THE p-BODY OF A SiC MOSFET AS AN EMITTER

1. The question

When the channel of a SiC MOSFET is off and its body junction is forward biased, the p-body, the lightly doped drift layer and the n⁺ substrate form a p-i-n diode. We take a forward current high enough that the injected carriers far outnumber the drift layer's donors, so that this layer holds a plasma of electrons and holes. Electrons of this plasma leak into the body, where they are minority carriers and recombine. The emitter recombination coefficient h is defined by writing this leak as J_min = q h n². Here q is the elementary charge, n is the plasma density next to the body, and the current density J_min is counted positive in the forward direction.

By what factor does h change if, one change at a time,

(a) the contact depth is halved,
(b) the electron lifetime in the body falls to a quarter,
(c) the band-gap narrowing grows by 20 meV,
(d) the acceptor density is raised eightfold,
(e) the temperature rises from 300 K to 450 K,
(f) the contact is made to block electrons?

At each "Predict", settle on a sign and a rough size before reading on.

2. Premises

P1. The problem is steady, isothermal and one-dimensional. The implanted body is a uniform quasi-neutral layer. It extends from x = 0, the edge of the junction's space-charge layer, to an ohmic contact at x = w, which holds the excess electron density at zero.

P2. The body is in low injection, so its free hole density N_maj keeps the equilibrium value. Its electrons move by diffusion, with coefficient D, and recombine with lifetime τ. Their diffusion length is L = √(Dτ), and we write u = w/L.

P3. Boltzmann statistics hold, with the same effective densities of states N_C and N_V in body and drift layer. The drift layer has the gap Eg and the body has the gap Eg − ΔEg, so a positive ΔEg means narrowing.

P4. Both quasi-Fermi levels are flat across the space-charge layer. On its drift side, electrons and holes have the same density n, far above both the donor density and the intrinsic density n_i of the drift layer.

3. Building the coefficient

Predict: if n doubles, what happens to the electron density at x = 0?

Let qV be the separation of the quasi-Fermi levels and k the Boltzmann constant. On the drift side the product of electron and hole densities is

n² = n_i² exp(qV/kT), with n_i² = N_C N_V exp(−Eg/kT).

On the body side V is the same and the gap is smaller, so the product is n² exp(ΔEg/kT). One of its factors is the fixed N_maj, so doubling n quadruples the other, the electron density. We subtract the equilibrium value and use n ≫ n_i to get the excess electron density δ at the edge:

δ(0) = (n² − n_i²) exp(ΔEg/kT)/N_maj ≈ n² exp(ΔEg/kT)/N_maj.   (1)

Inside the body D d²δ/dx² = δ/τ. The solution that vanishes at the contact is

δ(x) = δ(0) sinh[(w − x)/L]/sinh u.

The electron flux toward the contact, −D dδ/dx, equals Dδ(0)/(L tanh u) at x = 0. Multiplying by q and inserting (1) gives

J_min = q h n², with h = D exp(ΔEg/kT)/[N_maj L tanh(w/L)].   (2)

The flux at x = w is 1/cosh u times the flux at x = 0. This share of the leak recombines at the contact, and the rest recombines within the body.

Predict: which parameter drops out of h in a very thin body, and which in a very thick one?

For u ≪ 1, L tanh u tends to w and h tends to D exp(ΔEg/kT)/(N_maj w), which contains no lifetime. For u ≫ 1, tanh u tends to 1 and h tends to √(D/τ) exp(ΔEg/kT)/N_maj, which contains no depth.

4. The free holes and the reference state

We take one uncompensated acceptor level of density N_A and degeneracy factor g, lying E_A above the valence band edge. Its ionised fraction is f = 1/(1 + N_maj/N₁), where N₁ = (N_V/g) exp(−E_A/kT). Neutrality requires N_maj = f N_A, so

N_maj² = N₁ N_A (1 − f), or N_maj = [√(N₁² + 4N₁N_A) − N₁]/2.   (3)

The reference body has w = 500 nm and N_A = 2 × 10¹⁸ cm⁻³, at T = 300 K. The following are assumed parameters of a model, and all numerical results are the model's:

D = 5 cm²/s and τ = 1 ns,
ΔEg = 30 meV,
E_A = 200 meV and g = 4,
N_C = 2 × 10¹⁹ cm⁻³ and N_V = 3 × 10¹⁹ cm⁻³ at the reference temperature.

For Eg we take the compiled value for 4H-SiC, 3.26 eV (Deguchi 2016, temperature not stated).

Predict: would putting N_A in place of N_maj in (2) make h too large or too small?

Equation (3) gives N_maj = 7.93 × 10¹⁶ cm⁻³, so f = 0.0397. Using N_A would make h too small by a factor of 25.2. With L = 707 nm and u = 0.707, equation (2) gives the reference value

h₀ = 4.67 × 10⁻¹² cm⁴/s.

Of this leak, 79.3 % recombines at the contact.

To estimate responses, define the sensitivity to a parameter y as S_y = ∂ln h/∂ln y. The slope estimate treats S_y as constant: multiplying y by r multiplies h by r to the power S_y. Differentiating (2), with L = √(Dτ), gives

S_w = −s and S_τ = −(1 − s)/2, where s = 2u/sinh 2u.   (4)

The function s falls steadily from 1 in a thin body to 0 in a thick one. In the reference state s = 0.731.

5. Change (a): half the depth

Predict: does the leak double?

A closer contact steepens the electron profile, so h rises. The thin limit gives a factor of 2 and the thick limit a factor of 1, so we expect a value between them. The slope estimate is 2^s = 1.66.

In the calculation u becomes u/2 while L stays fixed:

h/h₀ = tanh u/tanh(u/2) = 1 + 1/cosh u = 1.79.

The relative increase equals the share of the leak that reached the contact before the change. The slope estimate falls short because s grows as the body thins.

6. Change (b): a quarter of the lifetime

Let implantation damage be represented by τ → τ/4 at fixed D.

Predict: does h rise by a factor of 4, by 2, or by less?

Faster recombination steepens the profile at the edge, so h rises. The thick limit, h ∝ 1/√τ, gives a factor of 2, and the thin limit gives no change. Most of the reference leak recombines at the contact, so we expect a factor nearer to 1 than to 2. The slope estimate is 2^(1 − s) = 1.21.

In the calculation L is halved and u is doubled:

h/h₀ = 2 tanh u/tanh 2u = 1 + tanh²u = 1.37.

In this shallow body, losing three quarters of the lifetime raises h less than losing half the depth does.

7. Change (c): more narrowing

Predict: can an extra 20 meV matter, when the gap is 3.26 eV? Hold N_maj fixed.

Equation (2) compares the narrowing with kT = 25.9 meV, and Eg does not appear in it. A narrower gap admits more electrons at the same plasma density, and each kT ln 2 = 17.9 meV doubles h. The step lies between kT ln 2 and kT, so the factor lies between 2 and e.

The calculation, with Δ for the added narrowing, gives

h/h₀ = exp(Δ/kT) = 2.17.

Since w and L cancel in this ratio, it holds for a body of any depth.

8. Change (d): eight times the acceptors

Predict: with ΔEg, E_A, D and τ held fixed, does h fall to one eighth?

More holes mean fewer electrons at the edge, so h falls. For f ≪ 1, however, (3) gives N_maj ≈ √(N₁N_A), and we expect the factor 1/√8 = 0.354. The full equation (3) gives N_maj = 2.27 × 10¹⁷ cm⁻³ and h/h₀ = 0.349.

Now let the narrowing follow the doping by the assumed law ΔEg ∝ N_A^(1/3), passing through the reference state.

Predict: does h still fall?

Differentiating (3) gives ∂ln N_maj/∂ln N_A = 1/(2 − f). The narrowing adds a term of opposite sign to the sensitivity:

S_N = ΔEg/(3kT) − 1/(2 − f).   (5)

In the reference state S_N = −0.123, so a small increase of N_A lowers h. An eightfold increase, however, doubles ΔEg and so multiplies h by a further factor equal to the reference value of exp(ΔEg/kT), which is 3.19. This exceeds √8, so we expect a net rise, by the factor 1.13. Equations (2) and (3) give

h/h₀ = 1.11.

The initial slope thus predicts the wrong sign for this large step. As N_A rises, ΔEg grows and f falls, so S_N increases steadily and passes through zero once. At that point h has its minimum, fixed by

ΔEg = 3kT/(2 − f).

The minimum lies at N_A = 4.50 × 10¹⁸ cm⁻³, where h/h₀ = 0.949. Under the assumed law, no choice of acceptor density lowers h by more than 5.1 % from its reference value.

The minimum is shallow, and the curve for ΔEg ∝ N_A^(1/3) climbs back above the reference value before N_A has risen eightfold, while the slope estimate, with S_N held at −0.123, keeps falling. The plot shows h/h₀ against N_A at T = 300 K, with w, D, τ and E_A fixed. The third curve also holds ΔEg at 30 meV and falls nearly as 1/√N_A.

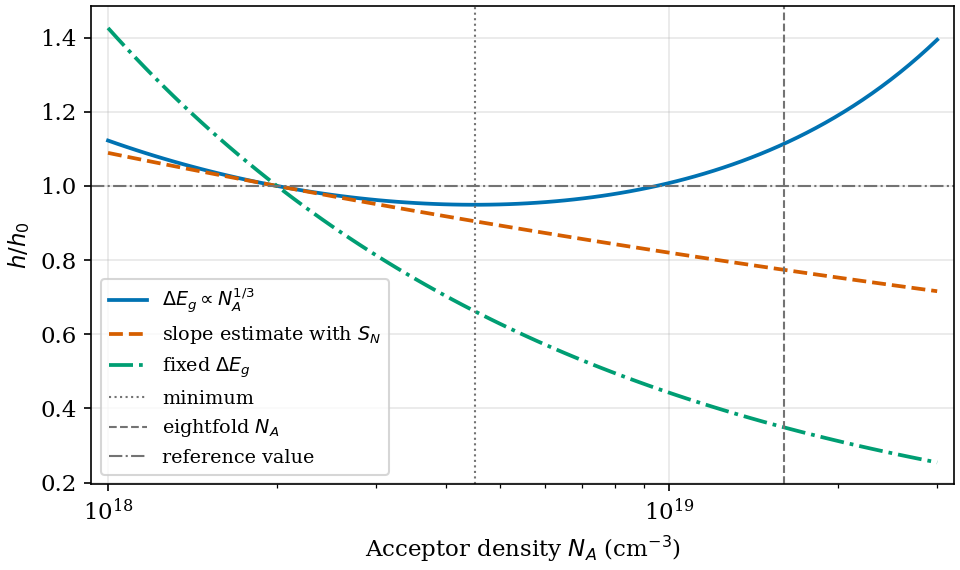

9. Change (e): heating

Assume that N_C and N_V vary as T^(3/2), while w, D, τ, E_A, Eg and ΔEg stay fixed.

Predict: at the same plasma density, does the hot body leak more or less?

Heating ionises more acceptors, which raises N_maj, and it shrinks exp(ΔEg/kT). Both effects lower h. For f ≪ 1, (2) and (3) combine to

h ∝ T^(−3/4) exp[(ΔEg + E_A/2)/kT],

which gives the estimate 0.138 for the step to 450 K.

In the full calculation N_maj grows by a factor of 4.55 and the narrowing factor is multiplied by 0.679, so

h/h₀ = 0.149.

The estimate is too low because f has grown to 0.180, and the factor 1 − f in (3) holds back the rise of N_maj.

Predict: does the saturation current density fall as well?

Keeping the term n_i² in (1) gives J_min = J₀[exp(qV/kT) − 1], with J₀ = q h n_i². Heating multiplies n_i² by 6.07 × 10¹⁸, so J₀ rises by a factor of 9.07 × 10¹⁷. The leak at fixed plasma density and the saturation current density therefore respond with opposite signs.

10. Change (f): a contact that blocks electrons

Let the contact still pass holes, but replace δ(w) = 0 in P1 by dδ/dx = 0 at x = w.

Predict: does the leak drop to the share that previously recombined within the body?

That share is 1 − 1/cosh u = 0.207. It is a lower bound, because removing the sink leaves more electrons in the body to recombine. An upper bound comes from a flat profile, δ = δ(0) throughout, which consumes the flux δ(0)w/τ. This is u tanh u = 0.431 times the reference flux.

The actual profile is δ(0) cosh[(w − x)/L]/cosh u, with flux Dδ(0) tanh u/L at the edge. The hyperbolic tangent moves to the numerator of (2), and

h/h₀ = tanh²u = 0.371.

The depth sensitivity becomes S_w = +s, so thinning this body lowers its leak.

11. What the changes do to the plasma

Predict: at a fixed total current density J, how strongly does h limit n?

The total current is J_min plus the hole current leaving the body. That hole current feeds recombination outside the body and cannot be negative in forward bias. Hence q h n² ≤ J, or

n ≤ n_max = √[J/(q h)].   (6)

This ceiling on the plasma density at the body's edge varies as 1/√h. At J = 20 A/cm² its reference value is 5.17 × 10¹⁵ cm⁻³. The responses are:

Change | Expected h/h₀ | Calculated h/h₀ | Factor on n_max
(a) half the depth | 1.66 | 1.79 | 0.747
(b) quarter lifetime | 1.21 | 1.37 | 0.854
(c) more narrowing | 2 to e | 2.17 | 0.679
(d) 8N_A, fixed ΔEg | 0.354 | 0.349 | 1.69
(d) 8N_A, growing ΔEg | 1.13 | 1.11 | 0.948
(e) heating | 0.138 | 0.149 | 2.59
(f) blocking contact | 0.207 to 0.431 | 0.371 | 1.64

With P4 taken as a premise, it remains to check these states against P2. By (1), the ratio of excess electrons to holes at the edge of the body, taken at the ceiling, is n_max² exp(ΔEg/kT)/N_maj². Its largest value among the reference state and all rows is 3.7 %, in case (f), so low injection holds at this current. 